Dear colleague,

Your silicon rib, pumped continuously at 1550 nm with its junction unbiased, can amplify a weak Stokes wave at some pump intensity if and only if two conditions hold:

gR > 2b and τ < τmax, where τmax = ħω(gR − 2b)²/(2abσ).

Below I derive this twice, by different methods, and then list what each route assumes.

CONVENTIONS

I is the local pump intensity, S the local Stokes intensity and ω the angular frequency of the pump. The net gain G is defined by dS/dz = G S, with z along the direction in which the Stokes wave travels. Net gain means G > 0.

The Raman coefficient gR contributes gR I to G. The two-photon coefficient b is defined by the loss of the pump alone, dI/dz = −bI². The linear loss a of the Stokes wave is the power loss per length with the pump off, so it includes absorption by carriers that the doping already supplies. The cross-section σ is the added Stokes power loss per length, divided by the density N of electron-hole pairs that the pump creates. The effective lifetime τ counts a pair as lost when it recombines or leaves the guided mode.

All of a, b, σ and τ are positive. I write Δ = gR − 2b.

A pump photon carries 0.800 eV. The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021). One pump photon therefore carries less than the gap and two carry more, and I take two-photon absorption as the source of the added pairs.

FIRST DERIVATION: FIELD ENVELOPE, RATE EQUATION, COMPLETED SQUARE

Let A be the complex envelope of the total field, scaled so that |A|² is intensity. Two-photon absorption acts on it through

dA/dz = −(b/2)|A|²A.

For the pump alone, multiplication by A* and addition of the complex conjugate give dI/dz = −bI², as the convention requires.

Now add the Stokes wave, which lies below the pump by the angular frequency Ω:

A = P + Q exp(iΩt), with |P|² = I and |Q|² = S.

The part of |A|²A that oscillates as exp(iΩt) is

2|P|²Q + |Q|²Q.

The factor 2 arises because the pump field can enter the product in two ways. For a weak Stokes wave I drop the term cubic in Q. The two-photon part of the Stokes equation is then dQ/dz = −b I Q, which means dS/dz = −2b I S. Adding Raman gain, linear loss and carrier loss gives

G = gR I − 2b I − a − σN.

Next comes N. The pump loses the power bI² per volume to two-photon absorption. Each event takes the energy 2ħω and makes one pair, so pairs appear at the rate bI²/(2ħω) per volume. With first-order decay,

dN/dt = bI²/(2ħω) − N/τ.

Under a steady pump dN/dt = 0, so

N = τbI²/(2ħω).

Inserting this gives a quadratic in the pump intensity:

G(I) = −a + ΔI − qI², with q = σbτ/(2ħω).

If Δ ≤ 0, then G(I) ≤ −a < 0 at every intensity, so gR > 2b is necessary. If Δ > 0, complete the square:

G(I) = Δ²/(4q) − a − q[I − Δ/(2q)]².

The largest value is reached at the positive intensity Ipeak = Δ/(2q) and equals

Gpeak = Δ²/(4q) − a = ħωΔ²/(2σbτ) − a.

Net gain exists at some intensity exactly when Gpeak > 0. Solving for τ gives τ < ħωΔ²/(2abσ), which is the stated bound. At equality the best the guide can do is G = 0, which is transparency without gain.

The same square gives the usable pump window. In terms of τmax,

Gpeak = a(τmax/τ − 1),
Ipeak = (2a/Δ)(τmax/τ),
I± = Ipeak[1 ± √(1 − τ/τmax)].

For τ < τmax the Stokes wave gains where I− < I < I+ and loses power where I lies outside this interval.

SECOND DERIVATION: ENERGY BALANCE, CARRIER AGES, LIFETIME CEILING

This route uses no field equation and no rate equation. It asks how long the carriers may live at a given pump intensity.

Start with the beat of the two waves. The instantaneous total intensity, averaged over the optical cycle but not over the beat, is

J(t) = I + S + 2√(IS) cos(Ωt).

Two-photon absorption takes the power bJ² per volume. Its average over one beat period is

b⟨J²⟩ = b[(I + S)² + 2IS] = b(I² + 4IS + S²).

The term 4bIS is the power taken by events that remove one pump photon and one Stokes photon. With the two photon energies set equal in this account, half of that power comes from the Stokes wave. Its loss is therefore 2bIS per volume, which contributes −2bI to G.

Next, count the pairs by age. Let F(s) be the probability that a pair is still in the mode at a time s after its creation. The pairs present now were created at all earlier times, so under a steady pump

N = [bI²/(2ħω)] ∫ F(s) ds, with s from 0 to ∞.

The probability density of the lifetime is −dF/ds. Integration by parts, with sF(s) → 0 at large s, shows that the integral of F is the mean lifetime. Calling this mean τ gives N = τbI²/(2ħω) without any assumption that the decay is exponential.

The Stokes wave gains power when Raman gain exceeds all losses:

gR I > 2bI + a + σN, or σN < ΔI − a.

Substituting N and solving for the lifetime gives the condition at a fixed intensity I > 0:

τ < τc(I), where τc(I) = 2ħω(ΔI − a)/(σbI²).

If Δ ≤ 0, the ceiling τc(I) is negative at every intensity, and no positive lifetime satisfies the condition. If Δ > 0, use the inequality (ΔI − 2a)² ≥ 0. Expanded and divided by 4a, it reads

ΔI − a ≤ Δ²I²/(4a).

Hence, at every intensity,

τc(I) ≤ ħωΔ²/(2abσ) = τmax.

Equality holds at Ic = 2a/Δ. A lifetime at or above τmax therefore fails at all intensities, while a lifetime below τmax gives gain at Ic. This proves both directions of the result.

The intensity Ic does not contain τ, which makes it a convenient place for a test. There the net gain is

G(Ic) = a(1 − τ/τmax).

At τ = τmax and I = Ic, the Raman gain less the two-photon loss equals 2a. Linear loss takes one half of it and carrier loss takes the other.

NUMBERS FOR A MODEL RIB

The following parameters are assumed, so the results belong to the model and not to your chip:

gR = 10⁻⁸ cm/W
b = 5 × 10⁻¹⁰ cm/W
σ = 1.5 × 10⁻¹⁷ cm²
a = 0.2 cm⁻¹

These satisfy gR > 2b. The bound is τmax = 3.46 ns, and the test intensity is Ic = 4.44 × 10⁷ W/cm².

Take first an assumed lifetime of 2 ns, which lies below the bound. The peak net gain is 0.146 cm⁻¹ at I = 7.69 × 10⁷ W/cm². The window runs from I− = 2.69 × 10⁷ W/cm² to I+ = 1.27 × 10⁸ W/cm². At Ic the net gain is 0.0844 cm⁻¹.

Take next an assumed lifetime of 5 ns, which lies above the bound. The largest value of G is now −0.0616 cm⁻¹. It is negative, so changing the pump intensity cannot produce net gain in this model.

The two assumed lifetimes are compared here with the ceiling τc(I), plotted against pump intensity for the model values of gR, b, σ and a. The line at 2 ns runs below the ceiling between I− and I+, which is the gain window. The line at 5 ns stays above the ceiling everywhere, even at its maximum τmax.

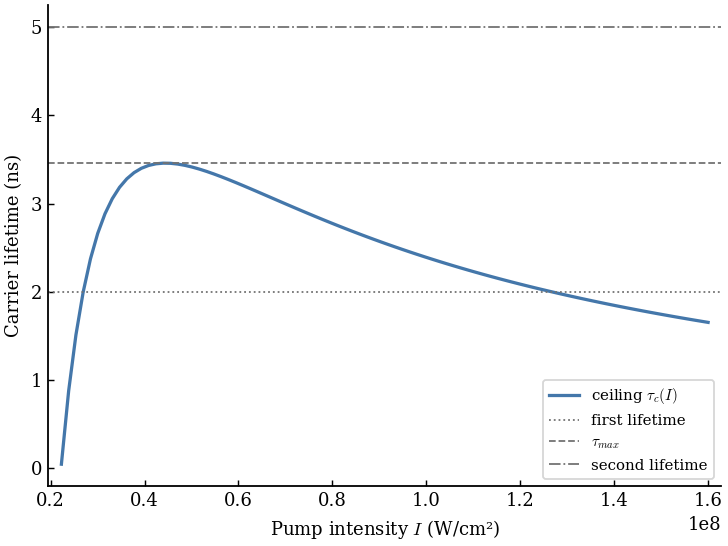

Two consequences follow for your design. With the other coefficients fixed, halving the linear loss a doubles the permitted lifetime and halves Ic. Along the guide the pump loses power, so I falls with distance from the pump input. If you launch the pump above I+, the first stretch attenuates the Stokes wave, and gain begins where the pump has fallen below I+. It ends where the pump reaches I−.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

– The pump is steady, and the Stokes wave is weak enough that terms of higher order in S can be dropped from its equation.
– The two waves have the same polarization, and their intensities and the pair density are treated as uniform over the guide's cross-section.
– The two-photon response is instantaneous and has the same coefficient b for both waves. No third wave enters at the frequency above the pump by Ω.
– The pairs follow the time-averaged generation rate. Their modulation at the beat frequency Ω is dropped.
– Carrier loss is proportional to N, and a, b, σ, gR and τ do not depend on intensity.

The first route further assumes that the two-photon loss can be written as a cubic term in one field envelope, and that pairs decay at the rate N/τ. It yields the whole gain curve, with its peak and its window.

The second route replaces the envelope by an energy balance in which a pump photon and a Stokes photon count as equal in energy. It replaces the decay law by any survival probability F(s) that is independent of intensity and has a finite mean. It yields the ceiling at each intensity, and τ in the bound is then the mean lifetime.

If the lifetime in your unbiased junction changes with pump intensity, the last shared premise fails, and the single number τmax no longer decides the matter by itself. Provided that the steady pair density can still be written as N = τ(I)bI²/(2ħω), the balance at fixed intensity remains valid. Net gain then requires an intensity at which τ(I) < τc(I). Since τc(I) ≤ τmax for Δ > 0, a measured τ(I) that stays at or above τmax at all intensities still rules out gain.